LARGEST INTERFACE-STATE DENSITY FOR A TARGET ELECTRON BARRIER ON n-TYPE GERMANIUM

STATEMENT

A metal faces n-type germanium across a thin interfacial gap of thickness δ and absolute permittivity ε_i. The germanium surface carries interface states of uniform density D, counted per unit area and unit energy. Let a be the electron barrier without interface states (the unpinned barrier), b the barrier approached as D grows without bound (the fully pinned barrier), and φ_t the highest barrier that is accepted, with

0 ≤ a < φ_t < b ≤ E_g,

where E_g is the band gap. Under premises P1 to P5 below, the barrier φ_B satisfies φ_B ≤ φ_t if and only if

D ≤ D_max = ε_i (φ_t − a) / [q² δ (b − φ_t)].   (1)

Equality in (1) gives φ_B = φ_t.

CONVENTIONS

All barriers, work functions and affinities are energies in joules, and q > 0 is the elementary charge. D is then in J⁻¹ m⁻². Because 1 eV equals q times 1 V, the density per electronvolt and square metre has the numerical value of ε_i (φ_t − a) / [q δ (b − φ_t)] in SI units.

E_F is the Fermi level, E_C the conduction-band edge at the germanium surface, and φ_B = E_C − E_F. Image-force lowering is not included in φ_B. The coordinate x runs from the metal surface at x = 0 to the germanium surface at x = δ. Charges Q are per unit area.

PREMISES

P1. The contact is planar and in equilibrium at zero bias, so the metal, the interface states and the germanium share one Fermi level.

P2. The gap contains no charge and has uniform permittivity. The metal work function φ_M and the electron affinity χ of germanium keep their values in the contact. The unpinned barrier is a = φ_M − χ; step 4 confirms that it deserves the name.

P3. The interface states form a sheet at x = δ. Their density D is uniform across the band gap. They are filled up to E_F and empty above it.

P4. The sheet is neutral when it is filled up to the charge neutrality level E_0, which lies b below the conduction-band edge: E_0 = E_C − b.

P5. The space charge inside the germanium is set to zero. This premise is lifted in a later section.

PROOF

Step 1: charge on the metal.
The local vacuum level lies at E_F + φ_M at the metal surface and at E_C + χ = E_F + φ_B + χ at the germanium surface. Across the gap, the potential energy of an electron therefore rises by

(φ_B + χ) − φ_M = φ_B − a.

An electron has charge −q, so the electrostatic potential falls by (φ_B − a)/q from metal to germanium. By P2 the field in the gap is uniform. Its component along x is

F_i = (φ_B − a) / (q δ).

The static field inside the metal is zero. Gauss's law at the metal surface gives

Q_M = ε_i F_i = ε_i (φ_B − a) / (q δ).   (2)

Step 2: charge in the interface states.
The Fermi level lies above the neutrality level by

E_F − E_0 = (E_C − φ_B) − (E_C − b) = b − φ_B.

By P3, the number of electrons per unit area in excess of neutrality is the integral of D from E_0 to E_F, which is D (b − φ_B). Hence

Q_ss = −q D (b − φ_B).   (3)

If φ_B exceeded b, the same expression would give the positive charge of the emptied states.

Step 3: charge balance.
The field vanishes inside the metal and deep inside the germanium. Gauss's law applied to a box that spans the contact makes the total charge zero. With P5 this reads Q_M + Q_ss = 0, or

ε_i (φ_B − a) / (q δ) = q D (b − φ_B).   (4)

Step 4: the barrier.
Multiply (4) by q δ and collect the terms in φ_B:

(ε_i + q² δ D) φ_B = ε_i a + q² δ D b,

φ_B = (ε_i a + q² δ D b) / (ε_i + q² δ D).   (5)

This is a weighted mean of a and b with nonnegative weights. At D = 0 it equals a, and as D → ∞ it tends to b, which confirms the names of the two limits. For finite D, a ≤ φ_B < b, so E_F lies in the gap, as step 2 needs. Differentiation gives

∂φ_B/∂D = q² δ ε_i (b − a) / (ε_i + q² δ D)² > 0,

so each added interface state raises the barrier when a < b.

Step 5: the inequality.
Insert (5) into φ_B ≤ φ_t and multiply by the positive quantity ε_i + q² δ D:

ε_i a + q² δ D b ≤ ε_i φ_t + q² δ D φ_t.

Rearrangement gives

q² δ D (b − φ_t) ≤ ε_i (φ_t − a).

Since b − φ_t > 0, division by q² δ (b − φ_t) keeps the direction of the inequality and yields (1). Every operation is reversible, so the condition is both necessary and sufficient. Replacing the inequality sign by an equality sign throughout proves the last sentence of the statement. ∎

CONSEQUENCES

Pinning factor.
Let S = ∂φ_B/∂φ_M at fixed D, χ and b. From (5),

S = ε_i / (ε_i + q² δ D), and φ_B = S a + (1 − S) b.

At D = D_max this becomes

S_t = (b − φ_t) / (b − a).   (6)

S decreases as D increases, so the target is met exactly when S ≥ S_t. In this form the requirement contains neither δ nor ε_i.

Sensitivity.
Differentiation of (1) gives

∂D_max/∂a = −D_max / (φ_t − a),
∂D_max/∂b = −D_max / (b − φ_t).

A higher unpinned barrier and a deeper neutrality level both tighten the limit. The limit is proportional to ε_i/δ: at fixed a and b, a thinner gap tolerates more interface states because a given charge produces a smaller potential drop.

Targets outside the open interval.
The range a ≤ φ_B < b settles the remaining cases. A target φ_t ≥ b is met for every finite D. A target φ_t = a requires D = 0. A target φ_t < a cannot be met by reducing D.

EXTENSION: DEPLETION CHARGE IN THE GERMANIUM

Replace P5 by the depletion approximation. Donors of density N are fully ionized in a layer of width w that holds no mobile charge, and the germanium beyond it is neutral. Let ε_s be its absolute permittivity and ξ the distance from E_F up to the conduction-band edge in the neutral bulk, with 0 ≤ ξ ≤ a.

At depth z below the surface, the slope of the band edge has magnitude q² N (w − z)/ε_s. Integration from z = 0 to z = w gives the total band bending:

φ_B − ξ = q² N w² / (2 ε_s).

The positive donor charge is Q_sc = q N w. Eliminating w gives

Q_sc(φ_B) = √[2 ε_s N (φ_B − ξ)].   (7)

The balance is now Q_M + Q_ss + Q_sc = 0, so φ_B is a zero of

G(φ) = ε_i (φ − a)/(q δ) − q D (b − φ) + Q_sc(φ).

For φ ≥ ξ, the first term increases strictly and the other two do not decrease. Hence G increases strictly. Because ξ ≤ a < b, G(ξ) ≤ 0 and G(b) > 0, so there is one zero between ξ and b. That zero is no higher than φ_t if and only if G(φ_t) ≥ 0. Solving this inequality for D gives

D ≤ D_max + Q_sc(φ_t) / [q (b − φ_t)].   (8)

The donor charge balances part of the negative interface charge, so it relaxes the limit. Under these premises, D ≤ D_max remains sufficient for the target, but it is no longer necessary when N > 0.

NUMERICAL ILLUSTRATION: A MODEL OF TITANIUM ON n-TYPE GERMANIUM

The target is φ_t = 0.4 eV. The band gap of germanium is 0.66 eV at 300 K (compiled value, Wing 2021). The remaining contact parameters are assumed: a work function φ_M = 4.3 eV to represent titanium, an affinity χ = 4.0 eV, a neutrality level 0.1 eV above the valence-band edge, a gap thickness δ = 0.5 nm and a relative gap permittivity of 2. The resulting limits therefore belong to this model.

The two limiting barriers are

a = φ_M − χ = 0.30 eV,
b = E_g − 0.1 eV = 0.56 eV.

The target lies between them, as the statement requires. Equation (1) then gives

D_max = 1.38 × 10¹³ eV⁻¹ cm⁻².

The corresponding pinning factor from (6) is S_t = 0.615. Equation (5) shows how the barrier responds around this limit:

D = D_max/2: φ_B = 0.362 eV
D = D_max: φ_B = 0.400 eV
D = 2 D_max: φ_B = 0.444 eV

The interface-state density D is varied on a logarithmic axis, and the curve gives φ_B from (5) with a = 0.30 eV, b = 0.56 eV, δ = 0.5 nm and a relative gap permittivity of 2 held fixed. The barrier rises from near a to near b and crosses the target φ_t at D = D_max.

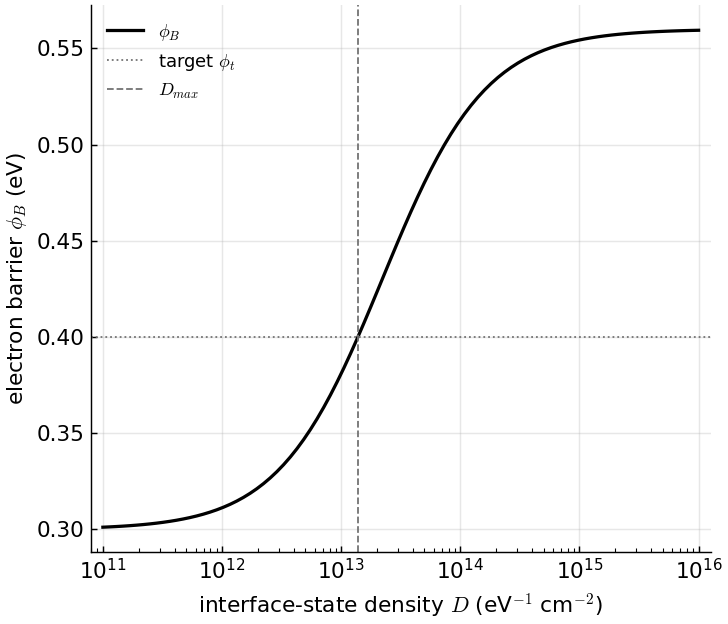

If the assumed work function is raised by 10 meV with all else fixed, the limit falls to 1.24 × 10¹³ eV⁻¹ cm⁻².

For the depletion charge, take a donor density N = 10¹⁶ cm⁻³, an assumed bulk distance ξ = 0.2 eV and the static relative permittivity 16.2 of germanium at 300 K (compiled value, Ioffe Institute). Equation (7) gives Q_sc(φ_t)/q = 1.89 × 10¹¹ cm⁻². By (8), the limit rises by 1.18 × 10¹² eV⁻¹ cm⁻² to

1.50 × 10¹³ eV⁻¹ cm⁻².

The model contact thus meets its 0.4 eV target at this doping for interface-state densities up to this last value, and D_max is the stricter limit obtained without donor charge.